Student: Atoms released from a lattice insulator show no density fringes. How can their noise have peaks?

Lecturer: Take N identical atoms of mass m in one spin state, with definite occupations n_R on a square lattice of spacing a and side L = Ma, centred on the origin. The orbitals are Gaussians of rms density width σ ≪ a per axis, treated as orthonormal. After interaction-free flight for time t, in the lattice plane,

w_R(r) ∝ exp[−(r−R)²/(4s²) + iκ(r−R)²/2],
τ = ħt/(2mσ²), s² = σ²(1+τ²), κ = τ/(2s²).

Definite occupations give the fringeless mean density ρ = Σ n_R|w_R|². But two atoms can reach two detectors either way round. Let C(d) be the normally ordered density correlation at ±d/2, divided by ρ(d/2)ρ(−d/2). Exchange contributes products

w_R*(d/2)w_R(−d/2) ∝ exp[−d²/(8s²) − R²/(2s²) + iκd·R].

For L ≪ s and dL ≪ s² the envelopes cancel:

C = 1 ± |Σ n_R exp(iκd·R)|²/N² − ε,

with plus for bosons, minus for fermions.

Student: What are you hiding in ε?

Lecturer: The first two terms count (1 ± 1)n_R² same-site pairs instead of n_R(n_R−1). Hence ε vanishes for fermions and equals Σ n_R(n_R+1)/N² for bosons, or 2/N with single occupancy.

Peaks or dips lie at d = G/κ, with G reciprocal to the occupied lattice. A checkerboard with even M has N = M²/2 and G = (π/a)(j,k), with j and k both even or both odd. Take the (1,1) peak, with the two corner sites on the (1,1) diagonal occupied. Displaced by θ/(κa) along an axis, its geometric sum gives [sin(Mθ/2)/(M sin(θ/2))]², first vanishing at displacement Δ = 2π/(κL).

Student: Shouldn't the position be ħGt/m?

Lecturer: Count scales. The lengths σ, a, L, √(ħt/m) and a detector blur b leave four ratios: σ/a, M, τ and β = κbL. For τ ≪ 1, s ≈ σ(1+τ²/2) and the orbitals stay apart. Substituting κ gives G/κ = (ħGt/m)(1+τ⁻²). Since s ≫ L implies τ ≫ 1, this is your result to the accuracy kept.

Student: Yet the orbitals could still be smaller than the lattice.

Lecturer: Then keep the envelopes. At d = G/κ the exchange term has magnitude

P = 1/(E[exp u] E[exp(−u)]), u = G·R/τ,

where E averages with weights n_R exp[−R²/(2s²)]. For a ≪ s ≪ L, Gaussian integration gives P ≈ exp[−G²σ²(1+τ⁻²)]. For s ≫ L the occupied sites weigh equally, and

P ≈ 1 − Var u = 1 − π²(M²+2)/(6τ²).

The crossover s = L occurs at t_c ≈ 2mσL/ħ.

Student: A camera will blur that peak.

Lecturer: Convolve C with a Gaussian of rms width b per axis. Each pair R, R′ gains a factor exp(−κ²b²|R−R′|²/2). For s ≫ L, M ≫ 1 and β ≪ M, the sums become integrals and the height is H², where

H = 2∫₀¹ (1−x) exp(−β²x²/2) dx.

Small β gives H² ≈ 1 − β²/6; large β gives H ≈ √(2π)/β − 2/β². The leading terms cross at β = √(2π). Far beyond, H² ∝ 1/N at fixed κ, a and b, just like ε.

Student: Does anything survive for erbium?

Lecturer: Er-168, of mass 168 amu, contains an even number of fermions, so it is a boson. Assume a model checkerboard with a = 266 nm, σ = 30 nm, M = 30, t = 20 ms and b = 5 μm.

Then τ = 4200, s = 126 μm and t_c = 1.27 ms. The four innermost odd peaks have coordinates ±89.3 μm on each axis, with Δ = 5.95 μm. At the (1,1) peak, finite flight time costs 1 − P = 8.4 × 10⁻⁵. Blur dominates: β = 5.28 lowers the height to 0.16, above a background lying ε = 0.0044 below unity.

How much blur can the peak stand? The plot shows its height H² against β, for s ≫ L and β ≪ M, together with the leading terms 1 and 2π/β², which cross at β = √(2π) and overestimate the height on both sides. The erbium model, at β = 5.28, lies past this crossing, yet its peak is still 37 times the offset ε for M = 30.

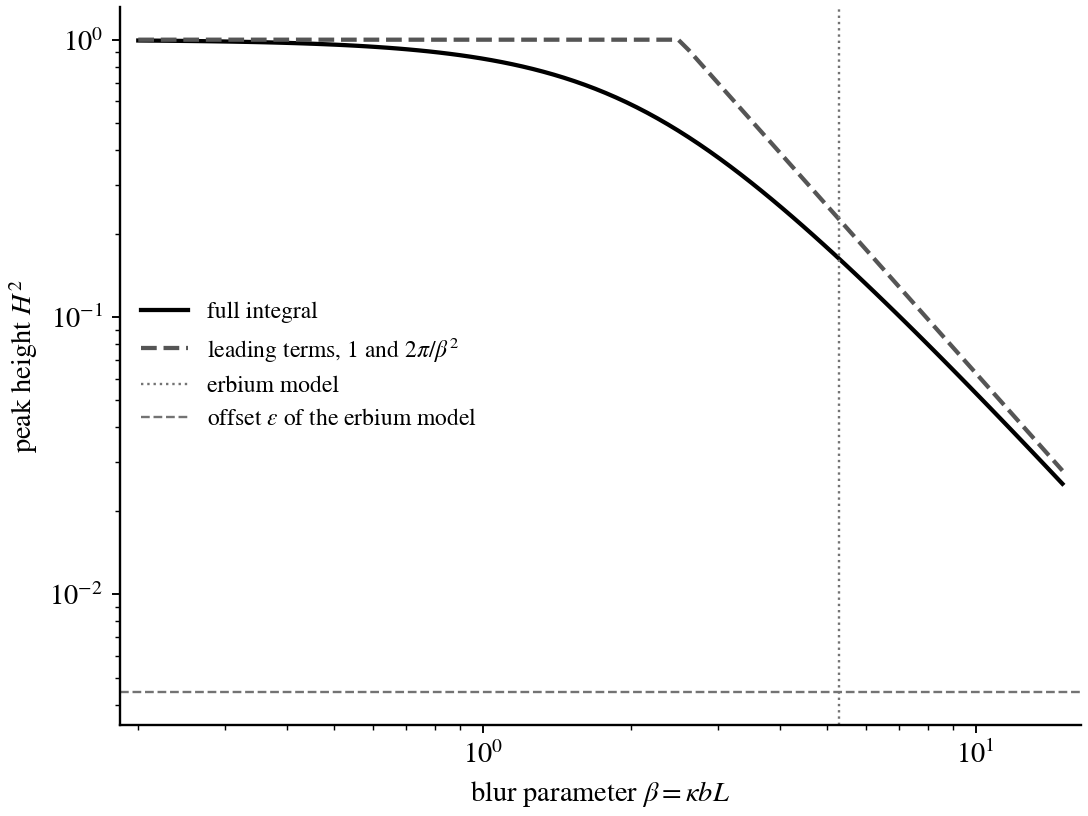

